## Problem

An EUV photon has released a photoelectron in a PMMA resist film. The electron has kinetic energy $E=$ 80 eV, measured from the bottom of the conduction band, and moves with the free-electron mass $m$. Find its inelastic mean free path $\lambda$ and its mean energy loss per inelastic collision.

The film is represented by a model polymer with the optical loss function

$$
\eta(w)\equiv\mathrm{Im}\!\left[\frac{-1}{\varepsilon(0,w)}\right]=\frac{A\,\gamma\,w}{(w_0^2-w^2)^2+\gamma^2w^2}.
$$

Here $w$ is an energy, and the parameters are assumed:

- strength $A=$ 270 eV²
- resonance energy $w_0=$ 22 eV
- damping $\gamma=$ 12 eV

The numerical results belong to this model. The Bohr radius is $a_0=$ 0.05292 nm.

**Premises.** The medium is homogeneous, isotropic and at zero temperature. Scattering is treated to first order in the screened Coulomb interaction, without exchange. Fields vary as $e^{-i\omega t}$, so a passive medium has $\mathrm{Im}[-1/\varepsilon]\ge0$ at positive frequency.

When momentum $\hbar q$ is transferred, a loss pole at optical energy $w$ moves to

$$
W=w+Q,\qquad Q=\frac{\hbar^2q^2}{2m},
$$

and its weight is multiplied by $w/W$:

$$
\mathrm{Im}\!\left[\frac{-1}{\varepsilon(q,W)}\right]=\int_0^\infty dw\,\frac{w}{W}\,\eta(w)\,\delta(W-w-Q).
$$

The factor $w/W$ keeps the first moment $\int W\,\mathrm{Im}[-1/\varepsilon(q,W)]\,dW$ independent of $q$, as the f-sum rule requires.

## Solution

### 1. From scattering rate to inverse path length

Under these premises the total scattering rate is

$$
\Gamma=\frac{2}{\hbar}\int\frac{d^3q}{(2\pi)^3}\,\frac{e^2}{\varepsilon_0q^2}\,\mathrm{Im}\!\left[\frac{-1}{\varepsilon(q,W)}\right],
$$

with $W>0$ fixed by energy conservation. Let $\theta$ be the angle between the electron's initial momentum and $\hbar\mathbf q$, and let $v=\sqrt{2E/m}$ be its speed. The final kinetic energy is $E-W=E+Q-2\sqrt{EQ}\cos\theta$, hence

$$
W=2\sqrt{EQ}\,\cos\theta-Q=\hbar vq\cos\theta-Q .
$$

At fixed $q$ this gives $d(\cos\theta)=dW/(\hbar vq)$. With $d^3q=2\pi q^2\,dq\,d(\cos\theta)$ and $1/\lambda=\Gamma/v$,

$$
\frac1\lambda=\frac{e^2}{2\pi^2\varepsilon_0\hbar^2v^2}\int\frac{dq}{q}\int dW\,\mathrm{Im}\!\left[\frac{-1}{\varepsilon(q,W)}\right].
$$

Inserting $v^2=2E/m$ and $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$ turns the prefactor into $1/(\pi a_0E)$.

### 2. Allowed momentum transfers

The condition $\cos\theta\le1$ requires $W\le2\sqrt{EQ}-Q$. For a pole that starts at $w$, setting $W=w+Q$ gives

$$
2Q-2\sqrt{EQ}+w\le0 .
$$

This is a quadratic inequality in $\sqrt Q$. Its limits are

$$
\sqrt{Q_\pm}=\frac{\sqrt E}{2}(1\pm s),\qquad s=\sqrt{1-\frac{2w}{E}} .
$$

Real limits require $w\le E/2$, which sets the upper end of the integral over optical energies.

### 3. Integration over momentum transfer

Since $Q\propto q^2$, we have $dq/q=dQ/(2Q)$. The delta function removes the integral over $W$, leaving for each $w$

$$
\int_{Q_-}^{Q_+}\frac{w\,dQ}{Q(Q+w)}
=\left[\ln\frac{Q}{Q+w}\right]_{Q_-}^{Q_+}.
$$

From $w=E(1-s^2)/2$ it follows that

$$
Q_++w=\frac E4(1+s)(3-s),\qquad Q_-+w=\frac E4(1-s)(3+s).
$$

The integral is therefore

$$
L(s)=\ln\frac{(1+s)(3+s)}{(1-s)(3-s)},
$$

and the mean free path obeys

$$
\boxed{\;\frac1\lambda=\frac{1}{2\pi a_0E}\int_0^{E/2}\eta(w)\,L(s)\,dw\;}
$$

The loss function and the logarithm are dimensionless. The energy unit of $dw$ cancels that of $E$, and $1/a_0$ supplies the inverse length.

### 4. A convenient form for calculation

Use $s$ as the integration variable. Then $dw=-Es\,ds$, and the limits $w=0$ and $w=E/2$ become $s=1$ and $s=0$:

$$
\frac1\lambda=\frac{J}{2\pi a_0},\qquad
J=\int_0^1 s\,\eta\!\left(\frac{E(1-s^2)}{2}\right)L(s)\,ds .
$$

The integrand vanishes at both ends: at $s=0$ because $s\,L(s)$ vanishes, and at $s=1$ because $\eta$ falls in proportion to $1-s$ while $L$ grows logarithmically. The interior points for eight equal intervals are:

| $s$ | $w$ (eV) | $\eta(w)$ | $L(s)$ | $s\,\eta\,L$ |
|---|---|---|---|---|
| 1/8 | 39.4 | 0.0938 | 0.335 | 0.00392 |
| 1/4 | 37.5 | 0.115 | 0.678 | 0.0196 |
| 3/8 | 34.4 | 0.170 | 1.04 | 0.0661 |
| 1/2 | 30 | 0.321 | 1.44 | 0.230 |
| 5/8 | 24.4 | 0.808 | 1.89 | 0.955 |
| 3/4 | 17.5 | 0.749 | 2.46 | 1.38 |
| 7/8 | 9.38 | 0.179 | 3.31 | 0.519 |

Simpson's rule multiplies the rows alternately by 4 and 2, adds them and divides by 24. It gives $J\approx$ 0.393. Adaptive numerical integration gives $J=$ 0.408, so the Simpson estimate differs from it by 3.7 percent. Using the adaptive value,

$$
\frac1\lambda=\frac{J}{2\pi a_0}=\frac{0.408}{2\pi\,(0.05292\ \mathrm{nm})}=1.23\ \mathrm{nm^{-1}},
$$

and hence

$$
\lambda=0.814\ \mathrm{nm}.
$$

### 5. Mean energy loss per collision

The energy lost per unit path, $S$, follows by weighting each event with its full loss $W=w+Q$. This weight cancels the denominator $Q+w$ in step 3, so the integral over $Q$ becomes

$$
\int_{Q_-}^{Q_+}\frac{w\,dQ}{Q}=w\ln\frac{Q_+}{Q_-}=2w\ln\frac{1+s}{1-s}.
$$

With the same change of variable,

$$
S=\frac{E\,K}{2\pi a_0},\qquad
K=\int_0^1 s(1-s^2)\,\eta\!\left(\frac{E(1-s^2)}{2}\right)\ln\frac{1+s}{1-s}\,ds .
$$

Numerical integration gives $K=$ 0.155, so $S=$ 37.2 eV/nm. The mean loss per inelastic collision is

$$
\langle W\rangle=S\lambda=E\,\frac KJ=30.3\ \mathrm{eV}.
$$

This exceeds the assumed resonance energy $w_0=$ 22 eV. Each event costs the optical energy $w$ plus the recoil energy $Q$.

## Result

In the model resist, a 80 eV photoelectron has an inelastic mean free path of **0.814 nm** and loses on average **30.3 eV** in its next inelastic collision. The mean kinetic energy left after that collision is 49.7 eV. To treat the following collision, evaluate the boxed formula again at the electron's new energy: both the prefactor $1/E$ and the upper limit $E/2$ change.

The inelastic mean free path $\lambda$ is plotted against the kinetic energy $E$, with the loss function held fixed at $A=$ 270 eV², $w_0=$ 22 eV and $\gamma=$ 12 eV. It falls steeply at low energy, passes through a broad minimum and then rises slowly. The vertical lines mark the initial energy of 80 eV and the mean energy of 49.7 eV left after one collision, where $\lambda$ is longer.

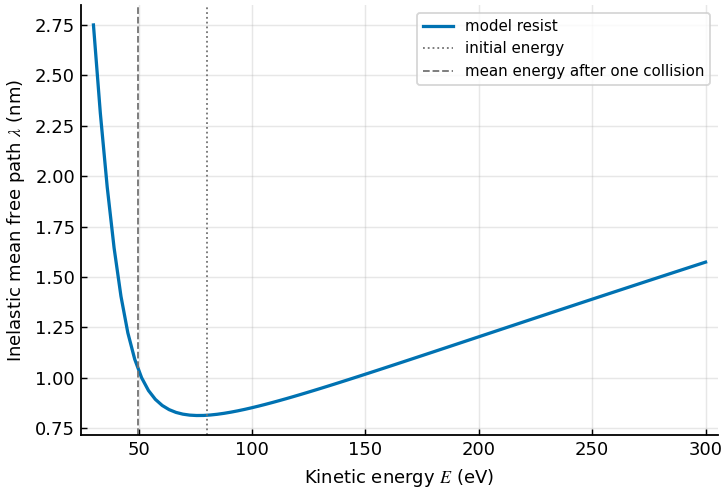

